Decide first how much error you can accept, then read off the thickness at which the simple formula reaches it. Here that is done for two X-ray reflections, (1 0 1) and (1 0 3), of perfect 4H silicon carbide at a wavelength of 0.154 nm. The solid curves let the beam scatter back and forth (two-beam theory); the dashed ones allow only one scattering event.

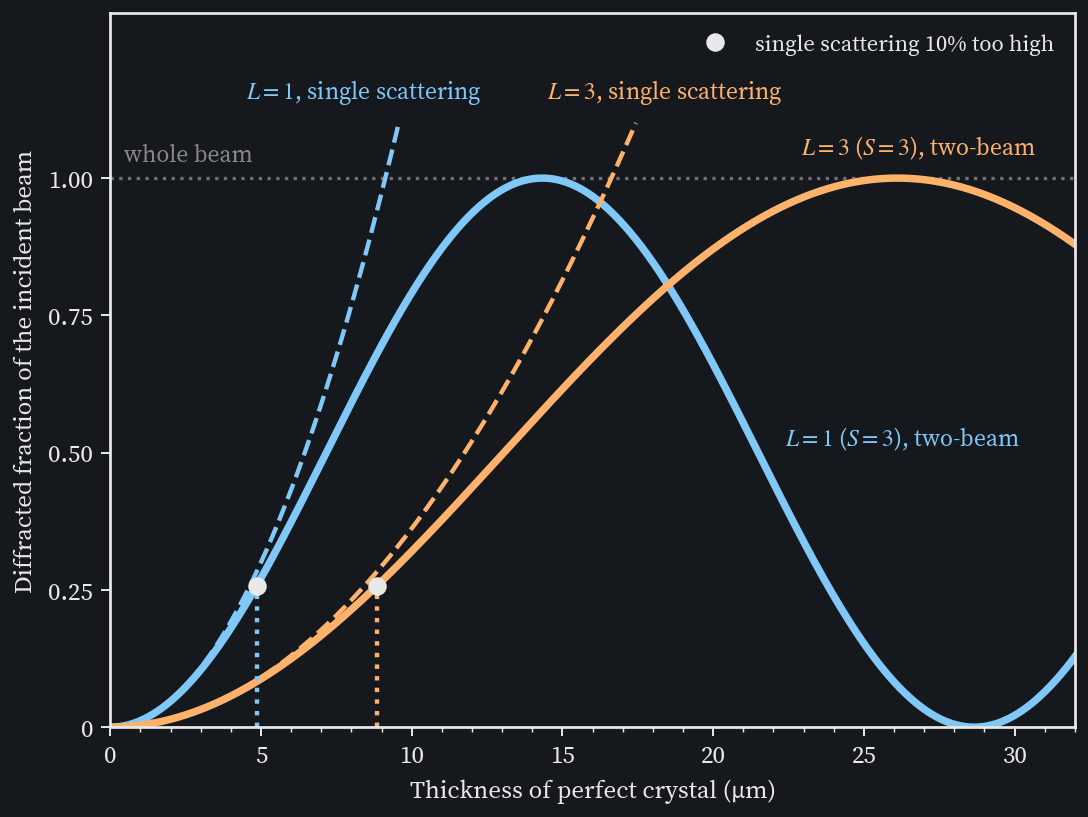

Follow the dotted lines down from the white dots. For an error of at most 10%, single scattering will do up to about 5 µm for $L=1$ and 9 µm for $L=3$. If you need both reflections from one crystal, the blue limit decides.

Now compare the heights of the dots. With $t$ the thickness and $\kappa$ the coupling strength of a reflection, the curves are $\sin^2\kappa t$ and $(\kappa t)^2$. Their ratio depends only on $\kappa t$, so a given error always occurs at the same diffracted fraction. Read that fraction off the axis and you have a 10% test for other reflections too, provided you are still on the first rise. Near 28 µm the blue curve is below the dots again, yet single scattering fails completely there.

For a stricter tolerance, use the small-thickness result:

$$\text{relative error}\approx\frac{(\kappa t)^2}{3}$$

Going from 10% to 1% therefore divides the thickness by about $\sqrt{10}$, which leaves roughly 1.6 µm and 2.8 µm.

Both reflections have the same layer-stacking intensity, $S=3$. Their limits differ because interference within each Si–C pair, helped by the fall of the atomic form factors with angle, weakens $L=3$.

The curves assume symmetric transmission at the exact Bragg angle, polarization normal to the scattering plane, and no absorption. With an absorption length near 70 µm, 5 µm of crystal already removes about 7% of the intensity, so correct for that separately before you spend your 10%.